\section{Response of shot noise to the transit time}

A reverse-biased silicon PIN diode is modelled as a fully depleted planar gap of width $W=2\,\mu\mathrm{m}$ between ideal electrodes held at a fixed voltage. Electrons enter at the p-side edge as a Poisson stream and cross independently, without recombination or multiplication, at a constant speed assumed to be $v=0.1\,\mu\mathrm{m/ps}$. The mean current is $I=10\,\mu\mathrm{A}$.

How does the noise at $f=20$\,GHz respond if, with the other parameters fixed, (a) the current doubles, (b) the gap widens by 10\,\%, (c) the speed is halved, or (d) the same current comes from electron--hole pairs created at the mid-plane?

\subsection*{The spectrum}

By the Shockley--Ramo theorem for quasi-static fields, a carrier of charge magnitude $q$ induces an external current $qv/W=q/\tau$ during its transit time $\tau=W/v$. This pulse has the Fourier transform
\begin{equation}
\tilde\imath(f)=\frac{q}{\tau}\int_0^\tau e^{-2\pi i f t}\,dt
=q\,e^{-ix}\,\frac{\sin x}{x},\qquad x=\pi f\tau .
\end{equation}
Carson's theorem for independent pulses at the rate $I/q$ gives the one-sided spectral density of the current fluctuations,
\begin{equation}
S_I=2\,\frac{I}{q}\,|\tilde\imath|^2
=2qI\left[\frac{\sin(\pi f\tau)}{\pi f\tau}\right]^2 .
\label{eq:transit-shot}
\end{equation}
It tends to the Schottky value $2qI$ for $f\tau\ll1$ and first vanishes at $f=1/\tau$. The unchanged model diode has $x=x_0=1.26$ and $S_I=S_0=1.84\,\mathrm{pA^2/Hz}$, a fraction 0.573 of the Schottky value.

\subsection*{Reasoning}

(a) Twice as many identical pulses arrive, so the noise doubles at every frequency and the null stays in place.

(b) A longer pulse spreads the same charge over more phase, and its contributions cancel more completely. From Eq.~\eqref{eq:transit-shot},
\begin{equation}
\eta=\frac{\partial\ln S_I}{\partial\ln\tau}=2\,(x\cot x-1),
\label{eq:transit-slope}
\end{equation}
which is negative for $0<x<\pi$. Here $\eta=-1.18$, so the first-order prediction is $\Delta S_I/S_0=\eta\,\Delta W/W=-11.8\,\%$.

(c) A pulse of doubled length is the average of two original pulses separated by $\tau$. Their interference multiplies the power by $|1+e^{-2ix_0}|^2/4=\cos^2x_0$. The noise falls, and the first null moves to half its frequency.

(d) Assume that holes also move at $v$ and that pairs are created as a Poisson stream. The two partners start together and therefore form a single event. Each induces $q/\tau$ for a time $\tau/2$, giving one rectangular pulse of area $q$ and half the original length. The Schottky limit is unchanged, and reversing the argument of (c) shows that the noise rises by the factor $1/\cos^2(x_0/2)$.

\subsection*{Calculation}

Equation~\eqref{eq:transit-shot}, with $\tau$ replaced by the pulse length of each case, gives for the model:

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Pulse length (ps) & First null (GHz) & $S_I/S_0$\\
\hline
None & 20 & 50 & 1\\
(a) Current doubled & 20 & 50 & 2\\
(b) Gap widened & 22 & 45.5 & 0.882\\
(c) Speed halved & 40 & 25 & 0.0955\\
(d) Mid-plane pairs & 10 & 100 & 1.53\\
\hline
\end{tabular}
\end{center}

The change in (b) is $-11.8\,\%$, in agreement with the first-order prediction, and (c) and (d) reproduce the interference factors.

Evaluating Eq.~\eqref{eq:transit-shot} with the pulse length of each case gives the plotted spectra, all at $I=10\,\mu\mathrm{A}$ except (a); the vertical line marks $f=20$\,GHz, where the tabulated ratios are taken. Doubling the current doubles the whole spectrum and leaves the first null at 50\,GHz. The other changes keep the Schottky value of $3.20\,\mathrm{pA^2/Hz}$ and rescale the frequency axis, so the noise falls off sooner for the longer pulses of (b) and (c) and later for the shorter pulse of (d).

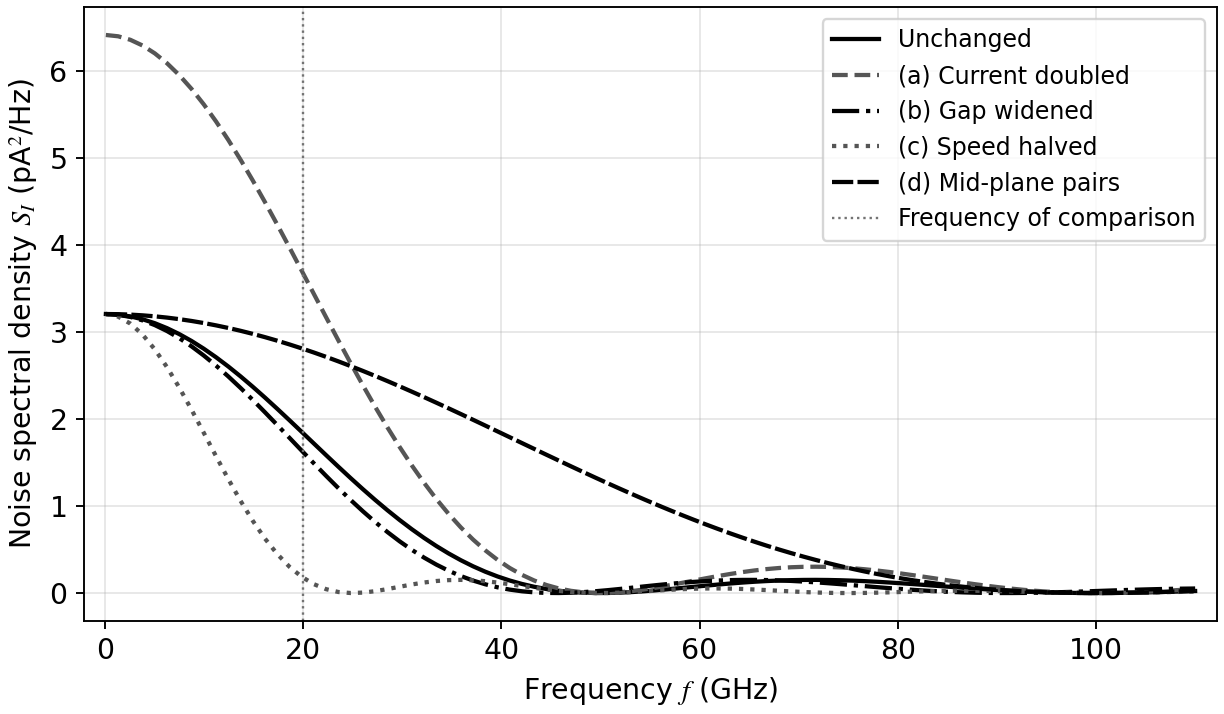

The sign of the response to widening reverses beyond the null. The noise at 20\,GHz vanishes when $W=v/f=5\,\mu\mathrm{m}$. Just above this width $\eta$ in Eq.~\eqref{eq:transit-slope} is positive, and the noise grows until $\tan x=x$. This side maximum lies at $x=4.49$, or $W=7.15\,\mu\mathrm{m}$, where $S_I=0.0824\,S_0$.